Dear colleague,

In a linear model without noise or offset, with tracking since the remote past and a sufficiently high decision level, the decision of a clocked regenerative latch is the sign of a single weighted time average of its input. The weight is the sampling aperture. For a latch whose input is cut off at the clock edge, the aperture, the regeneration time constant and the ratio of decision level to input amplitude together fix the shortest clock period and, once the allowed decision time is given, the setup time and the metastability window for a data step.

\subsection*{The model and its aperture}

Measure the storage-node voltage $v$ and the input $v_{\rm in}$ from the latch's unstable balance point. Assume linear equations, no noise or offset, a bounded input $|v_{\rm in}|\le V$, and an instantaneous clock edge at $t=0$ across which $v$ is continuous:
\begin{equation}\label{model}
\frac{dv}{dt}=\frac{v_{\rm in}-v}{t_s}\quad(t<0),\qquad
\frac{dv}{dt}=\frac{v}{t_r}+g\,v_{\rm in}\quad(t>0).
\end{equation}
The tracking time constant $t_s$ and the regeneration time constant $t_r$ are positive, and $g\ge0$ is a rate that measures the coupling of the input after the edge. The latch has decided when $|v|$ reaches a level $V_L$. Until stated otherwise, tracking has gone on since the remote past with $v$ bounded.

In the transmission-gate latch, a gate of resistance $R$ charges a node capacitance $C$ while the feedback is disconnected, so $t_s=RC$. At the edge the gate stops conducting and the feedback supplies a net current $Gv$, so $t_r=C/G$ and $g=0$. For a model latch I assume $R=2000~\Omega$, $C=5$~fF, $G=0.25$~mA/V and $V_L=400$~mV, and I drive it with $V=100$~mV. Then $t_s=10$~ps and $t_r=20$~ps, and all numbers below belong to this model.

The integrating factors $e^{t/t_s}$ before the edge and $e^{-t/t_r}$ after it give
\begin{equation}
v(0)=\int_{-\infty}^{0}\frac{e^{t/t_s}}{t_s}\,v_{\rm in}(t)\,dt,\qquad
v(t)\,e^{-t/t_r}=v(0)+g\int_0^t e^{-t'/t_r}v_{\rm in}(t')\,dt'.
\end{equation}
As $t\to\infty$ the right side of the second equation tends to
\begin{equation}\label{aperture}
S=\int_{-\infty}^{\infty}h(t)\,v_{\rm in}(t)\,dt,\qquad
h(t)=\begin{cases}e^{t/t_s}/t_s,&t<0,\\ g\,e^{-t/t_r},&t>0.\end{cases}
\end{equation}
For $t>0$ we can therefore write
\begin{equation}\label{growth}
v(t)=S\,e^{t/t_r}-g\int_t^\infty e^{-(t'-t)/t_r}v_{\rm in}(t')\,dt',
\end{equation}
where the last term is at most $gt_rV$ in magnitude. I take $V_L$ to exceed both $V$ and $gt_rV$. The node then starts below the decision level, reaches it whenever $S\ne0$, and has the sign of $S$ when it does. The decision is the sign of $S$, and $h$ is the aperture.

\subsection*{Dimensionless groups}

The five quantities $t_s$, $t_r$, $g$, $V$ and $V_L$ contain two dimensions, time and voltage, and so form three independent groups:
\begin{equation}
\rho=\frac{t_r}{t_s},\qquad \gamma=g\,t_r,\qquad \Lambda=\frac{V_L}{V}.
\end{equation}
Our latch has $\rho=2$, $\gamma=0$ and $\Lambda=4$. Each time scale of the experiment adds one group: $\omega t_s$ for an input of angular frequency $\omega$, $a=T_e/2t_s$ for a data edge of duration $T_e$, $T/t_r$ for an allowed decision time $T$, and $b=T_t/t_s$ for a finite tracking time $T_t$. Every timing figure is $t_s$ times a function of these groups. Since $\rho=1/GR$ does not contain $C$, scaling $C$ and all the experiment's times by a common factor scales every timing figure by that factor.

\subsection*{Weak and strong coupling after the edge}

The area of $h$ is $1$ before the edge and $\gamma$ after it. The normalised weight $h/(1+\gamma)$ has second moment $2(t_s^2+\gamma t_r^2)/(1+\gamma)$, and its centroid $\bar t$ and variance $\sigma^2$ are
\begin{equation}\label{moments}
\bar t=t_s\,\frac{\gamma\rho-1}{1+\gamma},\qquad
\sigma^2=t_s^2\,\frac{(1+2\gamma)+2\gamma\rho+\gamma(2+\gamma)\rho^2}{(1+\gamma)^2}.
\end{equation}
Expansion at fixed $\rho$ gives, for small $\gamma$,
\begin{equation}
\bar t=-t_s+\gamma(t_s+t_r)+O(\gamma^2),\qquad
\sigma^2=t_s^2+2\gamma t_r(t_s+t_r)+O(\gamma^2),
\end{equation}
and for large $\gamma$, with the amplitude reduced to keep $\Lambda>\gamma$,
\begin{equation}
\bar t=t_r-\frac{t_s+t_r}{\gamma}+O(\gamma^{-2}),\qquad
\sigma^2=t_r^2+\frac{2t_s(t_s+t_r)}{\gamma}+O(\gamma^{-2}).
\end{equation}
The aperture thus passes from a width $t_s$ before the edge to a width $t_r$ after it, and its centroid crosses the edge at $\gamma=1/\rho$.

At fixed $\gamma>0$, the first term of the variance's numerator in (\ref{moments}) dominates for small $\rho$ and the last for large $\rho$, with $2\gamma\rho$ the leading correction at both ends. The first and last terms are equal at $\rho^2=(1+2\gamma)/[\gamma(2+\gamma)]$, which approaches $1/2\gamma$ for weak coupling. A slow regenerator can therefore have its aperture width set by a tail that holds little of the area.

Now let the data step from $-V$ to $+V$ at $t=-\tau$, so that a positive lead $\tau$ means arrival before the clock. Equation (\ref{aperture}) gives
\begin{equation}\label{step}
\frac SV=\begin{cases}1+\gamma-2e^{-\tau/t_s},&\tau\ge0,\\ 2\gamma e^{\tau/t_r}-1-\gamma,&\tau<0.\end{cases}
\end{equation}
The balance lead $\tau_0$, at which $S=0$, places the step at the median of the aperture:
\begin{equation}
\tau_0=t_s\ln\frac{2}{1+\gamma}\quad(\gamma\le1),\qquad
\tau_0=-t_r\ln\frac{2\gamma}{1+\gamma}\quad(\gamma\ge1).
\end{equation}
Its limits are $t_s(\ln2-\gamma+\dots)$ and $-t_r(\ln2-1/\gamma+\dots)$, and it changes sign at $\gamma=1$.

For our latch, $\bar t=-t_s$, $\sigma=t_s$ and $\tau_0=6.93$~ps, all independent of $t_r$. An assumed residual coupling $\gamma=0.05$ would move the balance lead to $6.44$~ps and the centroid to $-8.57$~ps, and would widen $\sigma$ to $12.5$~ps. Of these three figures the width changes by the largest fraction.

\subsection*{Slow and fast sinusoids}

An input $V\cos(\omega t+\phi)$ gives $S=V\,{\rm Re}[e^{i\phi}H(\omega)]$, with
\begin{equation}
H(\omega)=\int_{-\infty}^{\infty} h(t)\,e^{i\omega t}\,dt=\frac1{1+i\omega t_s}+\frac{\gamma}{1-i\omega t_r}.
\end{equation}
Expanding the exponential for low frequencies, and the two fractions for high frequencies, yields
\begin{equation}
\frac{|H|}{1+\gamma}=1-\frac{\omega^2\sigma^2}{2}+O(\omega^4),\qquad
H=\frac{1/t_s-g}{i\omega}+\frac{1/t_s^2+g/t_r}{\omega^2}+O(\omega^{-3}).
\end{equation}
The width of the aperture sets the first loss of response, while its jump $1/t_s-g$ at the edge sets the high-frequency tail. At $\gamma=\rho$ the aperture is continuous and the tail steepens from $1/\omega$ to $1/\omega^2$.

From here on I set $g=0$. Then $|H|=(1+\omega^2t_s^2)^{-1/2}$, which falls as $(\omega t_s)^{-1}[1-1/(2\omega^2t_s^2)+\dots]$ beyond the crossover $\omega t_s=1$. The half-power frequency is $1/(2\pi t_s)=15.9$~GHz, whatever the speed of regeneration.

\subsection*{Short and long decision times}

With $g=0$, equation (\ref{growth}) gives a decision time $t_r\ln(V_L/|S|)$. The latch is still undecided at time $T$ if $|S|<\epsilon V$, where
\begin{equation}
\epsilon=\Lambda\,e^{-T/t_r}.
\end{equation}
The groups $\Lambda$ and $T/t_r$ thus enter through one combination. For $\epsilon<1$, equation (\ref{step}) shows that the new value is delivered in time if $\tau\ge\tau_+$ and the old value if $\tau\le\tau_-$, with
\begin{equation}
\tau_\pm=t_s\ln\frac{2}{1\mp\epsilon}.
\end{equation}
So $\tau_+$ is the setup time. The hold time, counted as the time after the edge until which the old data must persist, is $-\tau_-$ and is negative. Between the two leads lies the metastability window
\begin{equation}\label{window}
W=\tau_+-\tau_-=t_s\ln\frac{1+\epsilon}{1-\epsilon}.
\end{equation}
Its limits for long and for short decision times are
\begin{equation}
W=2t_s\epsilon\left[1+\frac{\epsilon^2}{3}+O(\epsilon^4)\right],\qquad
W=t_s\left[\ln\frac{2}{1-\epsilon}-\frac{1-\epsilon}{2}+O\big((1-\epsilon)^2\big)\right].
\end{equation}
The window diverges as $T$ falls to $t_r\ln\Lambda=27.7$~ps, the time that a fully settled input needs. I place the crossover where the window equals the aperture width, $W=t_s$; this is $\epsilon=\tanh(1/2)$, or $T=43.2$~ps. At $T=50$~ps the window is $6.82$~ps, against $6.57$~ps from the leading term $2t_s\epsilon$. At $T=200$~ps it is $3.63$~fs, while the aperture width is still $t_s$.

Suppose that data transitions occur at a mean rate $f_d$, uniformly in the phase of a clock of frequency $f_c$, and that each acts as an isolated step on a settled latch. Each clock edge then has on average $f_dW$ transitions in its window, and undecided outcomes occur at the rate $f_cf_dW$. For $f_c=1$~GHz, $f_d=100$~MHz and $T=400$~ps, the mean time between them is $60.6$~s.

In circuit terms the long-time window is $W\simeq2RC\Lambda\,e^{-TG/C}$. At fixed $T$ and $\Lambda$ its logarithmic sensitivities are
\begin{equation}
\frac{\partial\ln W}{\partial\ln R}=1,\qquad
\frac{\partial\ln W}{\partial\ln G}=-\frac{T}{t_r},\qquad
\frac{\partial\ln W}{\partial\ln C}=1+\frac{T}{t_r}.
\end{equation}
In the last example a small fractional change of $C$ therefore has $21$ times the effect of the same fractional change of $R$.

\subsection*{Fast and slow data edges}

Replace the step by a linear ramp from $-V$ to $+V$, of duration $T_e=2at_s$ and centred on $t=-\tau$, and write $x=\tau_0/t_s$ for the balance lead. The ramp is a uniform average of steps with leads between $\tau-T_e/2$ and $\tau+T_e/2$. If it ends before the clock edge, averaging (\ref{step}) gives $S/V=1-2e^{-\tau/t_s}\sinh(a)/a$, and hence
\begin{equation}\label{fast}
x=\ln\frac{2\sinh a}{a}=\ln2+\frac{a^2}{6}+O(a^4).
\end{equation}
The ramp at balance does end before the edge if $x\ge a$, that is, if $a\le a_*$, where $a_*$ is the positive root of $a_*=1-e^{-2a_*}$. This crossover lies at $a_*=0.797$, or $T_e=15.9$~ps for our latch.

For $a>a_*$ the clock cuts the ramp at a time $ut_s$ after its start, with $u=a+\tau/t_s$. Solving (\ref{model}) from $v=-V$ gives $S/V=-1+(u-1+e^{-u})/a$. The balance condition becomes $x=1-e^{-a-x}$ with $0<x<1$, so
\begin{equation}\label{slow}
x=1+W_0\!\left(-e^{-1-a}\right)=1-e^{-1-a}+O(e^{-2a}),
\end{equation}
where $W_0$ is the principal branch of the Lambert function. As the edge slows, the balance point moves from the median of the aperture, $t_s\ln2$ before the clock, to its centroid, $t_s$ before the clock.

The plot below shows the balance lead against the edge duration for $t_s=10$ ps and $g=0$, with the exact curve taken from (\ref{fast}) up to the crossover at $T_e=15.9$ ps and from (\ref{slow}) beyond it. The lead rises smoothly from 6.93 ps at the median to 10 ps at the centroid. The two-term slow-edge expansion $t_s(1-e^{-1-a})$, drawn for comparison, merges with the exact curve once the edge lasts several $t_s$.

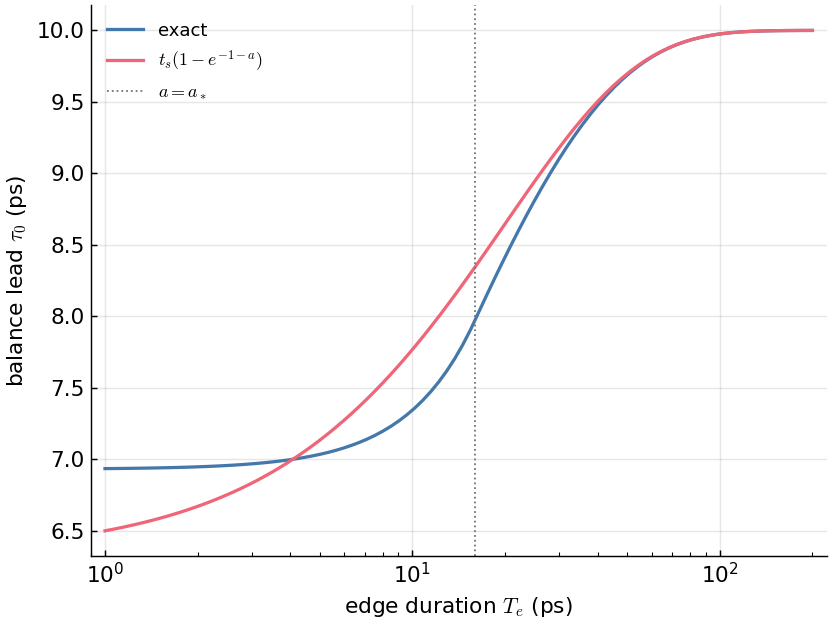

Advancing the waveform is equivalent to tracking it for longer, so $\partial S/\partial\tau=[v_{\rm in}(0)-S]/t_s$. At balance this slope is $V/t_s$ for $a\le a_*$ and $Vx/(at_s)$ for $a>a_*$. Dividing the undecided range $2\epsilon V$ by the slope gives, to first order in $\epsilon$,
\begin{equation}\label{rampwindow}
W=2t_s\epsilon\quad(a\le a_*),\qquad
W=\frac{\epsilon T_e}{x}\quad(a>a_*).
\end{equation}
Below the crossover the window at this order does not depend on the edge duration. Far above it, $W=\epsilon T_e(1+e^{-1-a}+\dots)$, and the data edge takes the place of $2t_s$ in the prefactor.

In the table the first two rows use (\ref{fast}) and the last two use (\ref{slow}); the fourth column keeps the two displayed terms of each expansion, and the fifth follows from (\ref{rampwindow}).
\begin{center}
\begin{tabular}{ccccc}
$T_e$ (ps) & $a$ & $\tau_0$ (ps) & two terms (ps) & $W/2t_s\epsilon$\\
\hline
$4$ & $0.200$ & $6.998$ & $6.998$ & $1$\\
$12$ & $0.600$ & $7.524$ & $7.531$ & $1$\\
$40$ & $2$ & $9.475$ & $9.502$ & $2.11$\\
$100$ & $5$ & $9.975$ & $9.975$ & $5.01$
\end{tabular}
\end{center}

\subsection*{Short and long tracking}

Now let tracking begin at $t=-T_t$, and assume that the previous decision left the node held at $-V_L$. A constant input $+V$, which opposes the stored value, gives
\begin{equation}\label{memory}
S=V-(V+V_L)\,e^{-b},\qquad b=T_t/t_s.
\end{equation}
The old decision is overturned if $V$ exceeds the hysteresis threshold
\begin{equation}
V_h=\frac{V_L}{e^b-1}=
\begin{cases}V_L\,[1/b-1/2+O(b)],&b\ll1,\\ V_L\,e^{-b}\,[1+e^{-b}+O(e^{-2b})],&b\gg1.\end{cases}
\end{equation}
The crossover $V_h=V_L$ lies at $b=\ln2$. Our $100$~mV input needs $T_t>t_s\ln(1+\Lambda)=16.1$~ps, and a $1$~mV input needs more than $59.9$~ps.

A cycle that tracks and then decides takes $P=T_t+t_r\ln(V_L/S)$. By (\ref{memory}), $dP/dT_t=1-\rho(V-S)/S$, which rises monotonically from $-\infty$ to $1$ as $S$ goes from $0$ to $V$. The single minimum is at $S=V\rho/(1+\rho)$, where
\begin{equation}\label{period}
P_{\min}=t_s\ln[(1+\Lambda)(1+\rho)]+t_r\ln[\Lambda(1+1/\rho)].
\end{equation}
The first term is the tracking time and the second the decision time. For fast and for slow regeneration, respectively,
\begin{equation}
\frac{P_{\min}}{t_s}=\ln(1+\Lambda)+\rho\left[1+\ln\frac{\Lambda}{\rho}\right]+O(\rho^2),
\end{equation}
\begin{equation}
\frac{P_{\min}}{t_r}=\ln\Lambda+\frac{1+\ln[(1+\Lambda)\rho]}{\rho}+O(\rho^{-2}).
\end{equation}
For weak inputs, $\Lambda\gg1$,
\begin{equation}
P_{\min}=(t_s+t_r)\ln\Lambda+t_s\ln(1+\rho)+t_r\ln(1+1/\rho)+\frac{t_s}{\Lambda}+O(\Lambda^{-2}).
\end{equation}
In this limit the tracking share of the cycle tends to $1/(1+\rho)$, so the crossover from a cycle spent mostly in tracking to one spent mostly in regeneration lies at $\rho=1$. Each further factor of ten in sensitivity costs $(t_s+t_r)\ln10=69.1$~ps. For our latch, (\ref{period}) gives $27.1$~ps of tracking and $35.8$~ps of regeneration, a period of $62.9$~ps; with the $1$~mV input the period is $199$~ps.

\subsection*{Separating the two time constants}

For a settled latch with $g=0$, you can obtain $t_r$ from the slope of $\ln W$ against $T$, which by (\ref{rampwindow}) tends to $-1/t_r$ at any edge duration. You can obtain $t_s$ from the balance lead, which contains neither $t_r$ nor $V_L$. By (\ref{fast}) and (\ref{slow}) it shifts between the fast-edge and slow-edge limits by $t_s(1-\ln2)$, or $3.07$~ps in the model, and a fixed skew between your clock and data lines cancels in this difference.